# Lower yield stress of float-zone silicon: how does it depend on strain rate and temperature?

> I am modelling slip in float-zone silicon at 800 °C, sheared at a constant rate of 10⁻⁴ s⁻¹. Dislocations multiply during the test, and their speed follows a power of the effective stress with an activation energy $U$. The stress should fall as more dislocations become available, and rise again once they obstruct each other.
>
> How do I get the lower yield stress from this? Which dislocation density belongs to it, and why does the stress exponent $m$ of the velocity turn into $m+2$ in the rate dependence? I would like to see every step, and a number at the end.

## Short answer

Let $N$ be the dislocation density, $b$ the Burgers vector length, $\tau$ the resolved shear stress and $A\sqrt N$ the internal back stress. At the lower yield point

$$
A\sqrt{N_*}=\frac{2\tau_*}{m+2},\qquad
\tau_*=(m+2)\left(\frac{A^2\dot\gamma}{4m^m\,bB}\right)^{1/(m+2)}\exp\!\left[\frac{U}{(m+2)kT}\right].
$$

The stress at the minimum splits in the ratio $2:m$ between back stress and effective stress. The density then scales as $\tau_*^2$ and the velocity as $\tau_*^m$. Their product is proportional to the strain rate, which is where $m+2$ comes from.

## 1. Premises and conventions

1. **Geometry.** One slip system operates and the crystal deforms homogeneously. The stress $\tau$ is resolved on this system, and $\dot\gamma$ is the engineering shear strain rate on it. Both are taken positive.
2. **Density.** $N$ is the dislocation line length per unit volume. All of these dislocations are mobile, and all of them contribute to the back stress.
3. **Effective stress.** A dislocation is driven by
$$\tau_{\rm e}=\tau-A\sqrt N>0,$$
with a constant $A>0$.
4. **Velocity.** The mean speed is
$$v=B\,\tau_{\rm e}^{\,m}\,e^{-U/kT},\qquad m>0,$$
where $B$ and $U$ are constants and $k$ is Boltzmann's constant. The law contains no threshold stress for unlocking dislocations from oxygen. In this model, that is what "float-zone" means.
5. **Multiplication.** New line length is produced at the rate
$$\dot N=\kappa N v\,\tau_{\rm e},\qquad \kappa>0.$$
6. **Loading.** Temperature and total strain rate are constant. Sections 2 to 5 treat rigid loading, in which the elastic strain rate of crystal and machine is zero. Section 6 removes this restriction.

## 2. From moving dislocations to a stress–density curve

When a dislocation sweeps an area $\delta S$ of its slip plane in a crystal of volume $V$, it adds a plastic shear $b\,\delta S/V$. In a time $\delta t$ the total line length $NV$, moving at speed $v$, sweeps the area $NVv\,\delta t$. Dividing the resulting shear by $\delta t$ gives Orowan's relation

$$
\dot\gamma_{\rm p}=Nbv=NbB\,(\tau-A\sqrt N)^m e^{-U/kT}.
$$

Under rigid loading the plastic rate $\dot\gamma_{\rm p}$ equals the imposed rate $\dot\gamma$. Solving for the effective stress gives

$$
\tau_{\rm e}=C N^{-1/m},\qquad
C=\left(\frac{\dot\gamma}{bB}\right)^{1/m}e^{U/(mkT)}.
$$

The applied stress needed at density $N$ is therefore

$$
\tau(N)=A\sqrt N+C N^{-1/m}.
$$

The two terms compete. The second falls with $N$, because a larger number of dislocations can deliver the same strain rate at lower speed. The first rises with $N$, because the dislocations act on each other.

## 3. The minimum

Differentiate at fixed $\dot\gamma$ and $T$:

$$
\frac{d\tau}{dN}
=\frac{A}{2\sqrt N}-\frac{C}{m}N^{-1/m-1}
=\frac1N\left(\frac{A\sqrt N}{2}-\frac{\tau_{\rm e}}{m}\right).
$$

In the last bracket, $A\sqrt N/2$ increases from zero without bound, while $\tau_{\rm e}/m=CN^{-1/m}/m$ decreases from arbitrarily large values towards zero. The bracket therefore changes sign exactly once, from negative to positive. The curve has a single stationary point, and this point is its global minimum.

Marking values there by an asterisk,

$$
\frac{A\sqrt{N_*}}{2}=\frac{\tau_{\rm e*}}{m}
\quad\Longrightarrow\quad
\tau_{\rm e*}=\frac m2 A\sqrt{N_*}.
$$

Adding the back stress to the effective stress gives

$$
\tau_*=A\sqrt{N_*}+\frac m2A\sqrt{N_*}=\frac{m+2}{2}A\sqrt{N_*},
$$

and hence

$$
A\sqrt{N_*}=\frac{2\tau_*}{m+2},\qquad
\tau_{\rm e*}=\frac{m\tau_*}{m+2}.
$$

The density itself follows from the stationarity condition with $\tau_{\rm e*}=CN_*^{-1/m}$:

$$
N_*^{1/2+1/m}=\frac{2C}{mA}
\quad\Longrightarrow\quad
N_*=\left(\frac{2C}{mA}\right)^{2m/(m+2)}.
$$

### The same point seen at constant stress

Hold $\tau$ fixed instead, and ask which density gives the highest plastic strain rate. With $y=A\sqrt N$, the rate is proportional to $y^2(\tau-y)^m$. The logarithmic derivative of this product is

$$
\frac2y-\frac{m}{\tau-y}.
$$

It decreases throughout $0<y<\tau$ and vanishes at $y=2\tau/(m+2)$, so the rate has its maximum there. The density that minimises the stress at a given rate thus obeys the same relation as the density that maximises the rate at a given stress.

## 4. Rate and temperature dependence

Now insert both parts of the stress into Orowan's relation. The density is

$$
N_*=\frac{4\tau_*^2}{(m+2)^2A^2},
$$

so that

$$
\dot\gamma
=bB\,e^{-U/kT}\,
\frac{4\tau_*^2}{(m+2)^2A^2}
\left(\frac{m\tau_*}{m+2}\right)^m
=\frac{4m^m\,bB}{(m+2)^{m+2}A^2}\,\tau_*^{m+2}e^{-U/kT}.
$$

Isolate the power of the stress:

$$
\tau_*^{m+2}=(m+2)^{m+2}\,\frac{A^2\dot\gamma}{4m^m\,bB}\,e^{U/kT}.
$$

All factors are positive, so there is one positive root:

$$
\boxed{\;
\tau_*=(m+2)\left(\frac{A^2\dot\gamma}{4m^m\,bB}\right)^{1/(m+2)}
\exp\!\left[\frac{U}{(m+2)kT}\right]
\;}
$$

With $A$, $B$, $U$, $b$ and $m$ held constant, taking logarithms gives two slopes:

$$
\left(\frac{\partial\ln\tau_*}{\partial\ln\dot\gamma}\right)_T=\frac1{m+2},
\qquad
\left(\frac{\partial\ln\tau_*}{\partial(1/kT)}\right)_{\dot\gamma}=\frac{U}{m+2}.
$$

Two consequences help in reading data with this model:

- The temperature slope alone gives $U/(m+2)$, not $U$. Dividing it by the rate slope recovers the activation energy $U$ of the velocity.
- Since $N_*\propto\tau_*^2$, the density at the lower yield point varies as $\dot\gamma^{2/(m+2)}\exp[2U/((m+2)kT)]$. A hotter or slower test reaches its minimum at a lower dislocation density.

If $A$ is allowed to depend on temperature, the boxed formula still holds at each temperature, because $A$ was held fixed only while $N$ varied. The temperature slope then becomes

$$
\frac{1}{m+2}\left[U+2\,\frac{d\ln A}{d(1/kT)}\right].
$$

## 5. Does the crystal actually reach the minimum?

Minimising a curve does not show that the crystal travels along it. The multiplication law does that.

Under rigid loading $Nv=\dot\gamma/b$ is constant. Dividing $\dot N=\kappa Nv\tau_{\rm e}$ by $\dot\gamma$ gives the density gained per unit shear strain:

$$
\frac{dN}{d\gamma}=\frac{\kappa}{b}\,\tau_{\rm e}
=\frac{\kappa C}{b}N^{-1/m}.
$$

Separate the variables and integrate from the initial density $N_0$ at $\gamma=0$:

$$
N^{(m+1)/m}=N_0^{(m+1)/m}+\frac{m+1}{m}\,\frac{\kappa C}{b}\,\gamma.
$$

The density grows without bound as the strain increases. There are two cases:

- **$N_0<N_*$.** The stress first falls, passes through $\tau_*$ when $N=N_*$, and then rises. This is a yield drop followed by hardening, and $\tau_*$ is the lower yield stress.
- **$N_0\ge N_*$.** The crystal starts at or beyond the minimum. The stress rises from the beginning, and there is no yield drop.

In the first case, the strain at the lower yield point follows by setting $N=N_*$. Using $C=\tau_{\rm e*}N_*^{1/m}$ and then $\tau_{\rm e*}=mA\sqrt{N_*}/2$,

$$
\gamma_*=\frac{m}{m+1}\,\frac{bN_*}{\kappa\tau_{\rm e*}}
\left[1-\left(\frac{N_0}{N_*}\right)^{(m+1)/m}\right]
=\frac{2b\sqrt{N_*}}{(m+1)\kappa A}
\left[1-\left(\frac{N_0}{N_*}\right)^{(m+1)/m}\right].
$$

The multiplication constant $\kappa$ and the initial density $N_0$ enter this strain but are absent from $\tau_*$. Multiplication carries the crystal to the minimum; the height of the minimum is set by the velocity law and the back stress.

## 6. What if the crystal and machine are elastic?

Let $M>0$ be the combined elastic stiffness, defined so that the elastic shear strain rate is $\dot\tau/M$. The imposed rate is then shared:

$$
\dot\gamma=\frac{\dot\tau}{M}+f(N,\tau),\qquad
f(N,\tau)=NbB(\tau-A\sqrt N)^me^{-U/kT}.
$$

At any smooth maximum or minimum of the stress during flow, $\dot\tau=0$. The whole imposed rate is plastic at that instant, so the point lies on the curve $\tau(N)$ of Section 2. Since $\tau_*$ is the global minimum of that curve,

$$
\tau_{\text{lower yield}}\ge\tau_* .
$$

We can also tell which side of the curve each extremum lies on. Differentiating the shared-rate equation with respect to time, and setting $\dot\tau=0$ afterwards, gives

$$
\frac{\ddot\tau}{M}=-\frac{\partial f}{\partial N}\,\dot N,
\qquad
\frac{\partial\ln f}{\partial N}
=\frac1N\left(1-\frac{mA\sqrt N}{2\tau_{\rm e}}\right).
$$

Multiplication makes $\dot N$ positive. On the curve, the last bracket is positive for $N<N_*$ and negative for $N>N_*$. An extremum with $N<N_*$ therefore has $\ddot\tau<0$ and is a maximum, the upper yield point. A minimum must have $N\ge N_*$.

So the boxed formula gives the lower yield stress under rigid loading, and a lower bound to it when the loading is elastic.

## 7. Numerical illustration

Take rigid loading at 800 °C, which is 1073.2 K, with $\dot\gamma=$ 10⁻⁴ s⁻¹. The thermal energy is $kT=$ 92.5 meV.

**Back stress.** Write $A=\alpha Gb$, with an assumed dimensionless coefficient $\alpha=$ 0.3 and an assumed Burgers vector length $b=$ 0.38 nm. For $G$, take the stiffness against an imposed simple shear on the plane $(111)$ along $[1\bar10]$. A unit shear with unit plane normal $\mathbf n$ and unit slip direction $\mathbf s$ has the strain components

$$
\varepsilon_{ij}=\tfrac12(n_is_j+s_in_j).
$$

Along the cube axes the nonzero ones are

$$
\varepsilon_{xx}=-\varepsilon_{yy}=\frac1{\sqrt6},\qquad
\varepsilon_{xz}=-\varepsilon_{yz}=\frac1{2\sqrt6},
$$

together with their symmetric partners. The elastic energy density of a cubic crystal is

$$
w=\tfrac12C_{11}\sum_i\varepsilon_{ii}^2
+C_{12}(\varepsilon_{xx}\varepsilon_{yy}+\varepsilon_{yy}\varepsilon_{zz}+\varepsilon_{zz}\varepsilon_{xx})
+2C_{44}(\varepsilon_{xy}^2+\varepsilon_{yz}^2+\varepsilon_{zx}^2).
$$

Inserting the strains and setting $w=G/2$ for unit shear gives

$$
G=\frac{C_{11}-C_{12}+C_{44}}3 .
$$

The compiled silicon values (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. Their temperature is not stated, and the model assumes the same values at the test temperature. They give $G=$ 60.4 GPa and $A=$ 6.89 N/m.

**Dislocation motion and multiplication.** The remaining parameters are also assumed:

- velocity exponent $m=1$
- velocity prefactor $B=$ 10⁴ m s⁻¹ MPa⁻¹
- activation energy $U=$ 2.2 eV
- multiplication constant $\kappa=$ 3 × 10⁻⁴ m/N
- initial density $N_0=$ 10⁶ cm⁻², representing a crystal that already contains dislocations

For $m=1$ the boxed formula reduces to

$$
\tau_*=3\left(\frac{A^2\dot\gamma}{4bB}\right)^{1/3}e^{U/(3kT)},
$$

with

$$
A\sqrt{N_*}=\frac{2\tau_*}{3},\qquad
\tau_{\rm e*}=\frac{\tau_*}{3},\qquad
\gamma_*=\frac{b\sqrt{N_*}}{\kappa A}\left[1-\left(\frac{N_0}{N_*}\right)^2\right].
$$

| Quantity in the model | Value |
|---|---:|
| Stress on the curve at $N_0$ | 57.2 MPa |
| Lower yield stress $\tau_*$ | 5.65 MPa |
| Back stress $A\sqrt{N_*}$ | 3.77 MPa |
| Effective stress $\tau_{\rm e*}$ | 1.88 MPa |
| Dislocation density $N_*$ | 3.00 × 10⁷ cm⁻² |
| Dislocation speed $v_*$ | 878 nm/s |
| Shear strain $\gamma_*$ | 0.101 |

The initial density lies below $N_*$, so this model crystal does show a yield drop. Putting the tabulated density and speed back into $N_*bv_*$ returns the imposed strain rate. With these assumed parameters, the model's lower yield stress at 800 °C and 10⁻⁴ s⁻¹ is **5.65 MPa**, as a resolved shear stress.

The minimisation of $\tau(N)$ in Section 3 is plotted here for rigid loading at 800 °C and 10⁻⁴ s⁻¹, with $m=1$ and the other parameters as above. The applied stress falls with the effective stress at low density and rises with the back stress at high density. Its minimum at $N_*$ lies to the right of the crossing of the two parts, because the back stress there is already twice the effective stress.

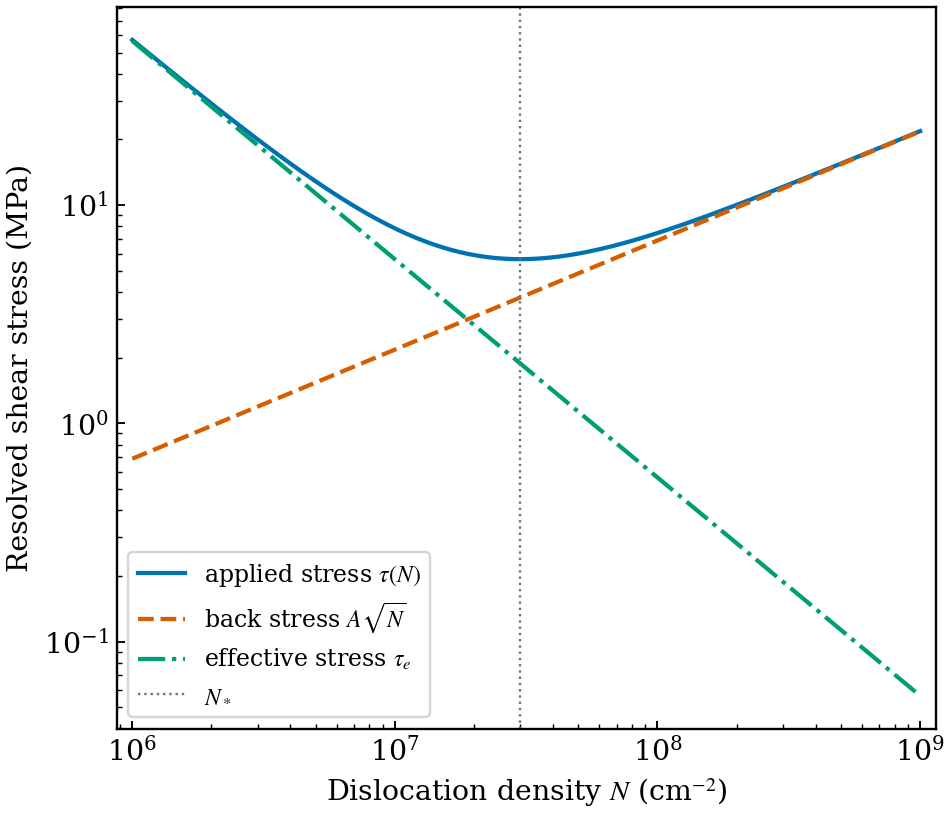

